# Margin comments on the Cooper-minimum condition for $nd\to\varepsilon f$

**At the formula.** The Burgess–Seaton form of the radial dipole integral is

$$R=\int P_\nu\,r\,P_\varepsilon\,dr=G\cos\pi\left[\nu+\mu_f(\varepsilon)+\chi\right].\tag{1}$$

We use atomic units, an infinitely heavy nucleus and no spin–orbit coupling. The $nd$ level has effective quantum number $\nu=n-\mu_d$ and binding energy $B=1/(2\nu^2)$. The photoelectron has energy $\varepsilon$, the photon has $\omega=B+\varepsilon$, and $\pi\mu_f$ is the phase shift of the $f$ wave against the regular Coulomb wave. The atom is a one-electron model of an excited alkali such as caesium; no number below is a property of real caesium.

**At "dominated by the Coulomb region".** We give these words the following meaning, which sets the range of validity.

1. The core acts through the quantum defects alone. The integral runs outward from the inner turning point, in the potential $-1/r$.
2. Both waves have WKB form, with $\lambda=l+\tfrac12$.
3. In their product, the term oscillating with the sum of the phases is dropped. The phase difference is expanded to first order about one mean orbit, on which the amplitudes are also taken.
4. This orbit has angular momentum $L=3$, the mean of $\tfrac52$ and $\tfrac72$, and zero energy: $B$ and $\varepsilon$ are neglected against $1/r$. Integrals along it carry a factor $e^{-\eta t}$, with $\eta\to0^+$.

**At the $\nu$ inside the cosine.** Let $k=\sqrt{2E+2/r-\lambda^2/r^2}$, and let $S=\int k\,dr$ be counted from the inner turning point. For $E=-B$, the integral between the two turning points is $\pi(\nu-\lambda)$. The wave that decays beyond the outer one is therefore proportional to $\sin[\pi(\nu-\lambda)-S+\pi/4]$. With a choice of overall sign,

$$P_\nu=\sqrt{\frac{2}{\pi\nu^3k}}\,\sin\left(S_d+\frac\pi4-\pi\nu\right),\qquad P_\varepsilon=\sqrt{\frac{2}{\pi k}}\,\sin\left(S_f+\frac\pi4+\pi\mu_f\right).$$

The first is normalised to one through the half-period $\int dr/k=\pi\nu^3$, the second per unit energy. Thus $-\pi\nu$ is the phase that decay at large $r$ imposes on the bound wave near the core.

The derivatives $\partial S/\partial E=t$ and $\partial S/\partial\lambda=-\varphi$ give the time and the angle from perihelion. Hence $S_f-S_d=\omega t-\varphi$, and with $dr/k=dt$,

$$R=\frac{1}{\pi\nu^{3/2}}\,\mathrm{Re}\left[e^{i\pi(\nu+\mu_f)}\int_0^\infty re^{-i\varphi}\,e^{i\omega t}\,dt\right].$$

**At $G$ and $\chi$.** The zero-energy orbit is the parabola

$$r=\frac{L^2}{2}(1+u^2),\qquad t=\frac{L^3}{2}\left(u+\frac{u^3}{3}\right),\qquad \varphi=2\arctan u,$$

so that $re^{-i\varphi}=\tfrac12L^2(1-iu)^2$. One integration by parts turns the time integral into $L^2K/\omega$, where

$$K(s)=\frac i2+\int_0^\infty(1-iu)\,e^{is(u+u^3/3)}\,du,\qquad s=\frac{\omega L^3}{2}.$$

The term $i/2$ comes from the boundary at perihelion. This proves (1), with

$$G=\frac{L^2|K|}{\pi\nu^{3/2}\omega},\qquad \chi=\frac{\arg K}{\pi}.\tag{2}$$

In this model $\chi$ depends on $\nu$ and $\varepsilon$ through their combination $\omega$. To evaluate it, turn the path onto the ray $u=e^{i\pi/6}w$ and expand the exponential of the term linear in $w$:

$$K=\frac i2+\frac13\sum_{j=0}^\infty\frac{(se^{2\pi i/3})^j}{j!}\left[e^{i\pi/6}g_{j+1}+e^{-i\pi/6}g_{j+2}\right],\qquad g_m=\left(\frac3s\right)^{m/3}\Gamma\!\left(\frac m3\right).\tag{3}$$

For $s\to0$ the term in $g_2$ with $j=0$ dominates, and $\chi\to-\tfrac16$.

**At "half-integral", and at "not in hydrogen".** The integral representation of the Airy function gives

$$\mathrm{Re}\,K=\frac{\pi}{x}\left[\sqrt x\,\mathrm{Ai}(x)-\mathrm{Ai}'(x)\right],\qquad x=s^{2/3}.$$

For $x>0$, $\mathrm{Ai}$ is positive and $\mathrm{Ai}'$ negative, so $\mathrm{Re}\,K>0$. It follows that $G>0$ and that we may take $|\chi|<\tfrac12$. The $f$-wave cross section, proportional to $\omega R^2$, then vanishes if and only if

$$\nu+\mu_f(\varepsilon)+\chi=N+\tfrac12,\qquad N\text{ an integer}.\tag{4}$$

Hydrogen has integer $\nu$ and $\mu_f=0$. Condition (4) would demand a half-integral $\chi$, which the bound excludes, so under our premises hydrogen has no such zero. In the limit $s\to0$, the zero requires $\mu_d-\mu_f=\tfrac13$ modulo one.

**At "the zero measures the phase shift".** The following data were made for this exercise. For four $nd$ levels they give the binding energy and the photon energy at which the $f$-wave partial cross section vanishes, both as wavenumbers. The errors are independent, with standard deviations $\sigma_B$ = 0.02 cm⁻¹ and $\sigma_\omega$ = 5 cm⁻¹.

| Level | $B$ (cm⁻¹) | $\omega$ at the zero (cm⁻¹) |
|---|---|---|
| 1 | 1234.04 | 1574 |
| 2 | 839.97 | 1508 |
| 3 | 527.01 | 1468 |
| 4 | 290.68 | 1428 |

Assume $\mu_f=\mu_0+\mu_1\varepsilon$, changing by less than $\tfrac12$ over the range covered. What are $\mu_0$ and $\mu_1$?

One hartree corresponds to 219474.63 cm⁻¹. By (4), each level supplies one value of $\mu_f$,

$$y_i=N_i+\tfrac12-\nu_i-\chi(\omega_i)\quad\text{at}\quad\varepsilon_i=\omega_i-B_i.$$

The amplitude $G$ does not enter, so no absolute cross section is needed. We take for $N_i$ the integer part of $\nu_i$. This keeps the four values within $\tfrac12$ of each other and leaves one common integer in $\mu_0$ undetermined. Equations (2) and (3) give:

| Level | $\nu_i$ | $\varepsilon_i$ (hartree) | $\chi$ | $y_i$ |
|---|---|---|---|---|
| 1 | 9.4300 | 0.00155 | 0.0420 | 0.0279 |
| 2 | 11.4300 | 0.00304 | 0.0387 | 0.0313 |
| 3 | 14.4300 | 0.00429 | 0.0366 | 0.0333 |
| 4 | 19.4299 | 0.00518 | 0.0345 | 0.0356 |

With $\bar\varepsilon$ the mean of the $\varepsilon_i$, the unweighted least-squares line has

$$\mu_1=\sum_ic_iy_i,\quad\mu_0=\sum_id_iy_i,\qquad c_i=\frac{\varepsilon_i-\bar\varepsilon}{\sum_j(\varepsilon_j-\bar\varepsilon)^2},\quad d_i=\frac14-\bar\varepsilon c_i.$$

**At the error bars.** Each datum moves both coordinates of its point. Since $d\nu/dB=-\nu^3$, we have $\delta y=\nu^3\delta B-\chi'\delta\omega$ and $\delta\varepsilon=\delta\omega-\delta B$, where

$$\chi'=\frac{d\chi}{d\omega}=\frac{L^3}{2\pi}\,\mathrm{Im}\left(\frac1K\frac{dK}{ds}\right).$$

The displacement of point $i$ relative to the line is

$$\xi_i=\delta y_i-\mu_1\delta\varepsilon_i=(\nu_i^3+\mu_1)\,\delta B_i-(\chi_i'+\mu_1)\,\delta\omega_i.\tag{5}$$

Its variance is $\sigma_i^2=(\nu_i^3+\mu_1)^2\sigma_B^2+(\chi_i'+\mu_1)^2\sigma_\omega^2$.

| Level | $\chi'$ (per hartree) | Part of $\sigma_i$ from $B$ | Part from $\omega$ | Residual $y_i-\mu_0-\mu_1\varepsilon_i$ |
|---|---|---|---|---|
| 1 | 11.0 | 0.00008 | 0.00030 | -0.00007 |
| 2 | 11.3 | 0.00014 | 0.00030 | 0.00024 |
| 3 | 11.5 | 0.00027 | 0.00031 | -0.00032 |
| 4 | 11.7 | 0.00067 | 0.00031 | 0.00014 |

The position of the zero supplies the larger part for level 1. The factor $\nu^3$ makes the binding energy supply the larger part for level 4. Each residual is smaller in magnitude than $2\sigma_i$.

To first order, dropping products of residuals and errors, $\delta\mu_0=\sum d_i\xi_i$ and $\delta\mu_1=\sum c_i\xi_i$. The variances are therefore $\sum d_i^2\sigma_i^2$ and $\sum c_i^2\sigma_i^2$, and the covariance is $\sum c_id_i\sigma_i^2$. The result is

$\mu_0$ = 0.0248 ± 0.0006 (modulo one), $\mu_1$ = 2.06 ± 0.19 per hartree,

with covariance −1.0 × 10⁻⁴ per hartree. The data were built from the assumed values $\mu_0$ = 0.025 and $\mu_1$ = 2 per hartree, with small offsets and rounding. Both are recovered within one standard deviation.

The quantum defect $\mu_f$ is plotted against $\varepsilon$, with the four values $y_i$, the least-squares line and the band of one standard deviation that follows from the variances and the covariance. The band is narrowest within the range of the data and widens to ±0.0006 at threshold, where the line gives $\mu_0$. The assumed line stays inside it over the whole range shown.

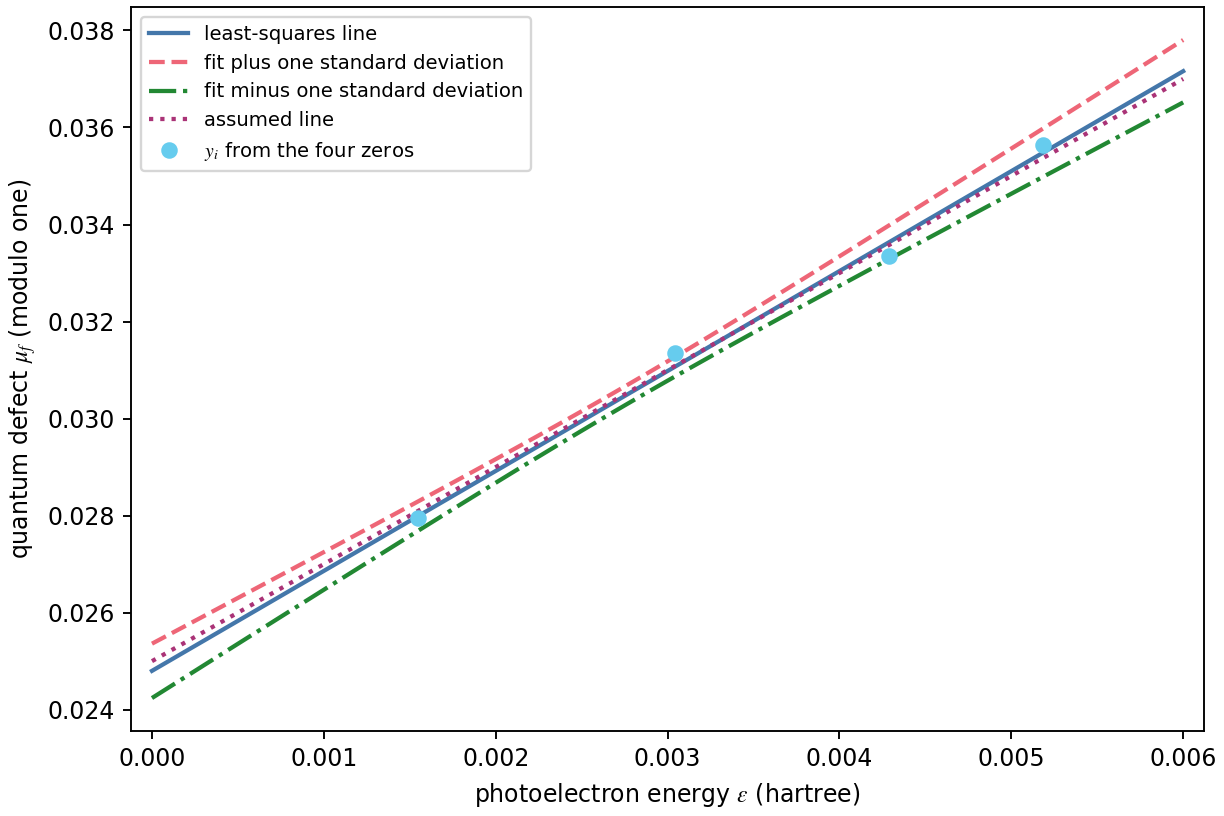

**At what the error bars leave out.** A common offset $\Delta$ of the four photon energies shifts $\mu_0$ by $-\Delta\sum d_i(\chi_i'+\mu_1)$, according to (5). For $\Delta=\sigma_\omega$ this is -0.00029.

The weights obey $\sum d_i=\sum c_i\varepsilon_i=1$ and $\sum c_i=\sum d_i\varepsilon_i=0$. Adding any $a+b\varepsilon$ to $\chi$ thus lowers $\mu_0$ by $a$ and $\mu_1$ by $b$, and leaves every residual unchanged. The zeros fix the sum $\mu_f+\chi$; its division into a core part and a Coulomb part rests on premises 1–4.